# Centroid potential of mean force: a two-bead model

## General statement

A particle of mass $m$ in a smooth one-dimensional potential $V$, bounded below, maps at $\beta=1/k_BT$ onto a ring of $P$ beads ($q_{P+1}=q_1$) with weight $e^{-\beta U}$:

$$U=\frac{mP}{2\beta^2\hbar^2}\sum_j(q_j-q_{j+1})^2+W,\qquad W=\frac1P\sum_jV(q_j).$$

Quantum statistics follows as $P\to\infty$. Write $q_j=q_c+u_j$, with centroid $q_c=P^{-1}\sum_jq_j$. The springs do not involve $q_c$, so the centroid density is proportional to

$$e^{-\beta F(q_c)}=\langle e^{-\beta W}\rangle_0,$$

where $\langle\cdot\rangle_0$ averages over the $u_j$ with the normalised spring weight. Differentiation gives the bead-averaged force, averaged with $e^{-\beta U}$ at fixed $q_c$:

$$-F'(q_c)=\Big\langle-\frac1P\sum_jV'(q_j)\Big\rangle_{q_c}.\tag{1}$$

Summing over the free ring's normal modes gives

$$\sigma_P^2=\langle u_j^2\rangle_0=\frac{\beta\hbar^2}{4mP^2}\sum_{l=1}^{P-1}\frac1{\sin^2(\pi l/P)}=\frac{\beta\hbar^2}{12m}\Big(1-\frac1{P^2}\Big).$$

Since $\sum_ju_j=0$, expanding $W$ leaves no linear term, and

$$F=V+\tfrac12\sigma_P^2V''+O(\hbar^4).\tag{2}$$

For $P\to\infty$ the correction is $\beta\hbar^2V''/24m$.

## Two beads in a periodic potential

The smallest ring with an internal mode has $q_{1,2}=q_c\pm u$. Its spring energy $8mu^2/\beta^2\hbar^2$ gives $\sigma_2^2=\beta\hbar^2/16m$. Take

$$V=\tfrac12V_0(1-\cos kq),\qquad k=2\pi/d.$$

Then $W=\tfrac12V_0(1-\cos kq_c\cos ku)$. Set $a=\tfrac12\beta V_0\cos kq_c$. The expansion $e^{a\cos ku}=\sum_nI_n(a)e^{inku}$ in modified Bessel functions can be averaged term by term:

$$F=\frac{V_0}2-\frac1\beta\ln S(a),\qquad S(a)=\sum_{n=-\infty}^{\infty}I_n(a)\,e^{-n^2k^2\sigma_2^2/2}.\tag{3}$$

Hence $-F'=-\tfrac12V_0k\sin(kq_c)\,S'(a)/S(a)$. The bead-averaged force is $-\tfrac12V_0k\sin kq_c\cos ku$, and $\langle\cos ku\rangle_{q_c}=S'/S$, which confirms (1).

For small $k\sigma_2$, $\ln S=a-\tfrac12ak^2\sigma_2^2+O(\hbar^4)$, which reproduces (2).

## Barrier lowering

To model H hopping on a metal surface such as Pd(111), take $m=$ 1.008 amu and $T=$ 300 K, with an assumed barrier $V_0=$ 150 meV and an assumed site spacing $d=$ 0.16 nm. The results belong to this model, not to palladium.

Here $\sigma_2=$ 0.0100 nm. Equation (3) raises the well bottom by 4.68 meV and lowers the barrier top by 7.07 meV. For the barrier $\Delta F=F(d/2)-F(0)$, equation (2) gives $V_0(1-k^2\sigma_P^2/2)$.

| Treatment | $\Delta F$ (meV) | Lowering (meV) |
|---|---|---|
| Classical, $P=1$ | 150 | 0 |
| $P=2$, closed form (3) | 138.3 | 11.7 |
| $P=2$, order $\hbar^2$ | 138.4 | 11.6 |
| $P\to\infty$, order $\hbar^2$ | 134.5 | 15.5 |

At order $\hbar^2$, two beads give 3/4 of the $P\to\infty$ lowering.

The barrier $\Delta F$ is plotted against temperature for $m=$ 1.008 amu, $V_0=$ 150 meV and $d=$ 0.16 nm. At 300 K and above, the two-bead closed form (3) nearly coincides with its order-$\hbar^2$ expansion, whose lowering is proportional to $1/T$. On cooling, the closed form falls well below that expansion, so equation (2) no longer suffices even for two beads.

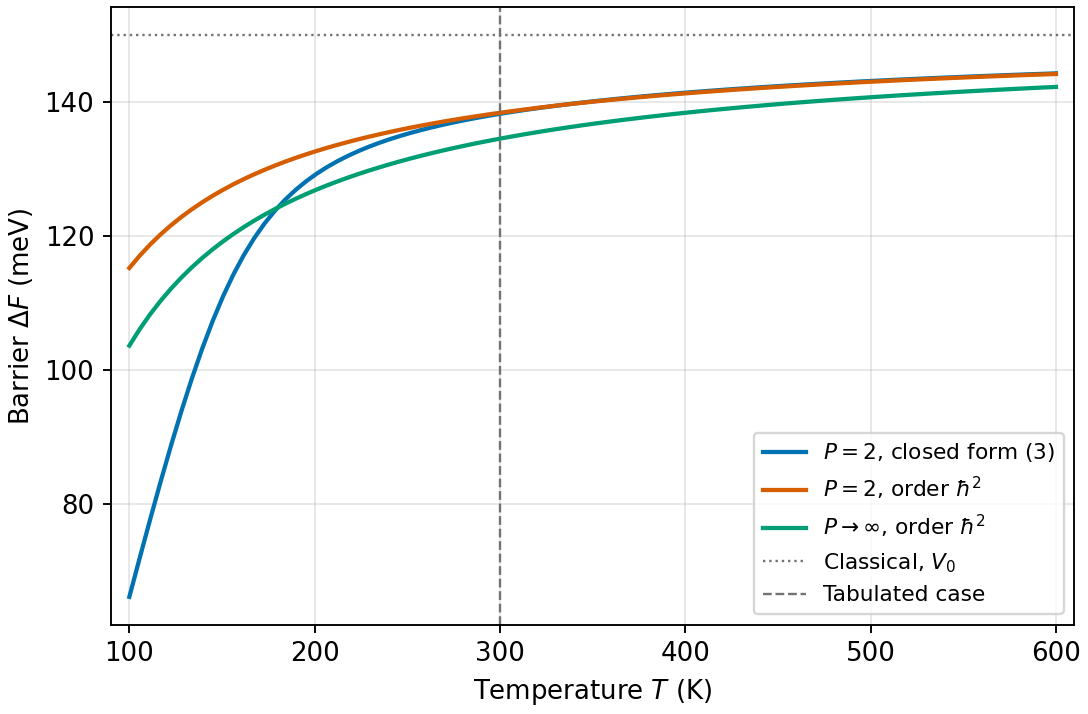

## Centroid molecular dynamics

Centroid molecular dynamics (CMD) propagates $m\ddot q_c=-F'(q_c)$ from initial conditions weighted by $e^{-\beta(p_c^2/2m+F)}$. It takes $\langle q_c(0)q_c(t)\rangle$ as its approximation to the Kubo-transformed correlation function

$$K_{qq}(t)=\frac1\beta\int_0^\beta d\lambda\,\langle\hat q(-i\hbar\lambda)\,\hat q(t)\rangle.$$

For a confining potential, cyclic symmetry gives $\langle q_c^2\rangle=P^{-1}\sum_j\langle q_1q_j\rangle$. This Riemann sum over imaginary time tends to $K_{qq}(0)$ as $P\to\infty$.

For $V=m\omega^2q^2/2$, two beads have $W=m\omega^2(q_c^2+u^2)/2$, so

$$F=\tfrac12m\omega^2q_c^2+\frac1{2\beta}\ln\Big[1+\frac{(\beta\hbar\omega)^2}{16}\Big].$$

The centroid separates in the same way for any $P$, with a different constant. CMD therefore gives $\cos\omega t/\beta m\omega^2$.

With $\bar n=1/(e^{\beta\hbar\omega}-1)$, the quantum oscillator has

$$\langle\hat q(-i\hbar\lambda)\hat q(t)\rangle=\frac{\hbar}{2m\omega}\big[(\bar n+1)e^{i\omega t-\lambda\hbar\omega}+\bar n\,e^{-i\omega t+\lambda\hbar\omega}\big].$$

Integrating over $\lambda$ gives

$$K_{qq}(t)=\frac{\cos\omega t}{\beta m\omega^2}.$$

In a harmonic well, CMD is thus exact at all times for Kubo correlations of operators linear in $\hat q$.